Identical sites in the ALD dose law: TEMAHf on SiO₂

A well-mixed reactor has a saturation law that does not depend on the shape of the precursor pulse. For an initially empty surface it reads

N = A Nₛ [θ + (S/K) L],  with L = ln(1/(1 − θ)) and K = Aβv/4.

This page examines one premise of that law: every surface site reacts equally fast. Dropping it leaves the pulse-shape independence intact but raises the dose needed for a given coverage.

Symbols and premises

N: precursor molecules delivered in one dose
A: area exposed to the gas, all of it SiO₂, walls included
Nₛ: sites per area, each binding one precursor molecule
θ: fraction of sites occupied after the purge
n(t): number density of precursor in the gas, the same everywhere in the reactor
V, S: gas volume and volumetric pumping speed, both constant
β: reaction probability per impact on the empty surface
v: mean thermal speed, v = √(8k_BT/(πm))

Uptake is irreversible, and sites do not influence each other or exchange adsorbates. β is small enough that uptake leaves the gas near the wall Maxwellian, so the impact rate per area is nv/4. The gas contains no precursor before the dose and none after the purge.

Where the premise enters

Give each site a reactivity factor b, fixed in time, with mean ⟨b⟩ = 1 over all sites. Identical sites have b = 1. Because the mean is 1, β and K keep their meaning for the empty surface.

Step 1: the surface. A site with factor b is still free with probability u, where

du/dt = −b (K n/(A Nₛ)) u.

Define the scaled exposure x = (K/(A Nₛ)) ∫ n dt, taken over the whole dose and purge. Integration gives u = e^(−bx), and averaging over the sites gives

1 − θ = ⟨e^(−bx)⟩.  (1)

Step 2: the gas. With Q(t) molecules entering per unit time,

V dn/dt = Q − S n − A Nₛ dθ/dt.

Integrate from before the dose to after the purge. The left side vanishes because n is zero at both ends, and ∫ Q dt = N. Therefore

N = A Nₛ θ + S ∫ n dt = A Nₛ [θ + (S/K) x].  (2)

Equation (2) holds for any distribution of b. The premise enters when x is eliminated: with b = 1, equation (1) becomes 1 − θ = e^(−x), so x = L and the law at the top follows.

Equations (1) and (2) contain the pulse through ∫ n dt and N, not through its shape. For a given distribution of b, they fix one relation between N and θ. Pulse-shape independence therefore survives when the sites differ.

The first correction

Let σ be the standard deviation of b. Write b = 1 + σg, where g has mean 0, variance 1 and a fixed, bounded distribution. Expanding the average in equation (1) for small σ at fixed x gives

⟨e^(−bx)⟩ = e^(−x) [1 + σ²x²/2 + O(σ³)].

The linear term is absent because ⟨g⟩ = 0. Taking the negative logarithm,

L = x − σ²x²/2 + O(σ³).

To this order x² may be replaced by L² in the small term, so

x = L + σ²L²/2 + O(σ³).

Inserting this in equation (2) gives the corrected law:

N = A Nₛ [θ + (S/K)(L + σ²L²/2)] + O(σ³).  (3)

The sign does not depend on the expansion. The exponential is convex, so Jensen's inequality gives ⟨e^(−bx)⟩ ≥ e^(−x), and hence x ≥ L. For a given K and θ, the identical-site law is a lower bound on the dose.

The reason is that fast sites fill first. The sites left over are slower than average, and the last part of the coverage has to be won on them.

What low sticking does to the correction

Divide the extra dose in equation (3) by the identical-site dose. The relative correction is

r = (σ²L/2) w,  with w = (S/K)L / [θ + (S/K)L].

Here w is the fraction of the identical-site dose that leaves through the pump. Lowering β lowers K, which raises w towards 1 and r towards σ²L/2. In the opposite limit, S/K → 0, nearly every molecule is captured and r goes to zero. Low sticking thus makes the dose sensitive to differences between sites.

Size for a TEMAHf dose

TEMAHf is tetrakis(ethylmethylamido)hafnium, with a molecular mass of 410.9 amu. Take a gas temperature of 550 K and a target coverage of 0.99. The remaining parameters are assumed, so the results belong to this model reactor:

β = 0.001 (assumed)
A = 0.2 m² (assumed)
Nₛ = 1.0 nm⁻² (assumed)
S = 0.02 m³/s (assumed)
σ = 0.3 (assumed)

These give v = 168 m/s, K = 0.00842 m³/s and S/K = 2.38. The identical-site law asks for 2.39 × 10¹⁸ molecules, of which a fraction w = 0.917 is pumped away. The first correction adds 4.54 × 10¹⁷ molecules, or 19.0 percent.

To check the expansion, assume a specific distribution: half of the sites have b = 1 + σ = 1.3 and half have b = 1 − σ = 0.7. Equation (1) then becomes

1 − θ = e^(−x) cosh(σx),  or  L = x − ln cosh(σx).

Solving this for x without expanding, and using equation (2), gives the full extra dose. Both columns below are percentages of the identical-site dose at the same coverage.

Coverage | First correction | Full two-class result
0.5 | 2.39 | 2.53
0.9 | 8.90 | 10.2
0.99 | 19.0 | 20.5

At all three coverages the first correction lies below the full result. It grows with coverage because L grows and θ/L falls, which raises both factors in r.

What happens if the correction is ignored

Suppose you deliver the dose that the identical-site law prescribes for θ = 0.99, but the surface has the two classes above. Solving equations (1) and (2) at that fixed N leaves 2.11 percent of the sites empty instead of 1 percent. The number of empty sites is larger by a factor of 2.11.

The two curves start together and separate as the surface fills, with more sites left empty on the two-class surface than on the identical-site one at the same dose. They show the empty fraction 1 − θ against the dose per site, N/(A Nₛ), with S/K fixed at 2.38 and σ = 0.3 for the two classes. The vertical line marks the dose that the identical-site law prescribes for θ = 0.99.

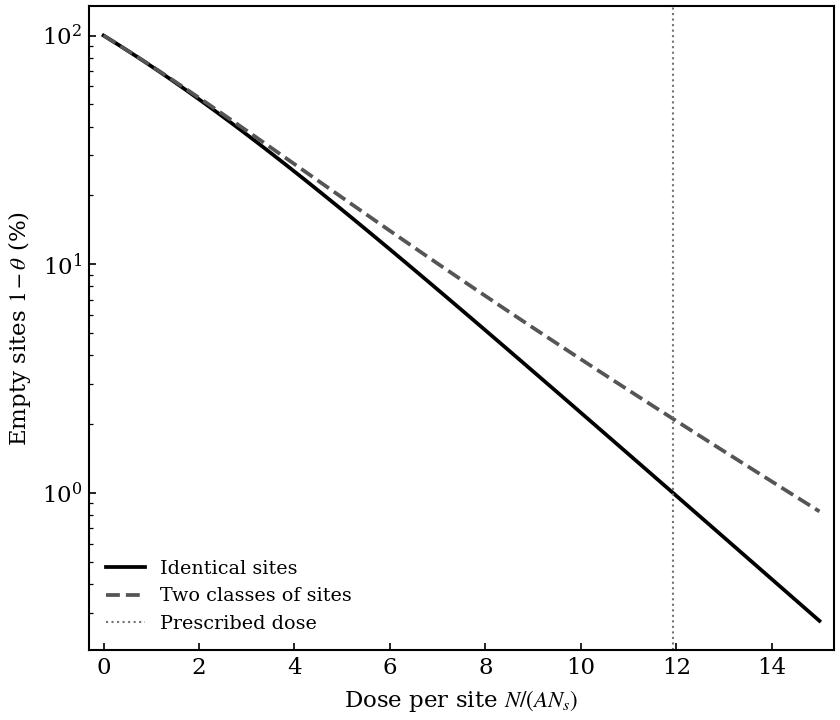

A short dose does not expose the problem as readily. Expanding equation (1) for small x gives

θ = x − (1 + σ²)x²/2 + O(x³).

The initial slope is the same for every σ. Low-coverage uptake therefore determines K, while σ first appears in the curvature. To find σ from dose data, fit the approach to saturation as well, using equations (1) and (2) with a chosen distribution.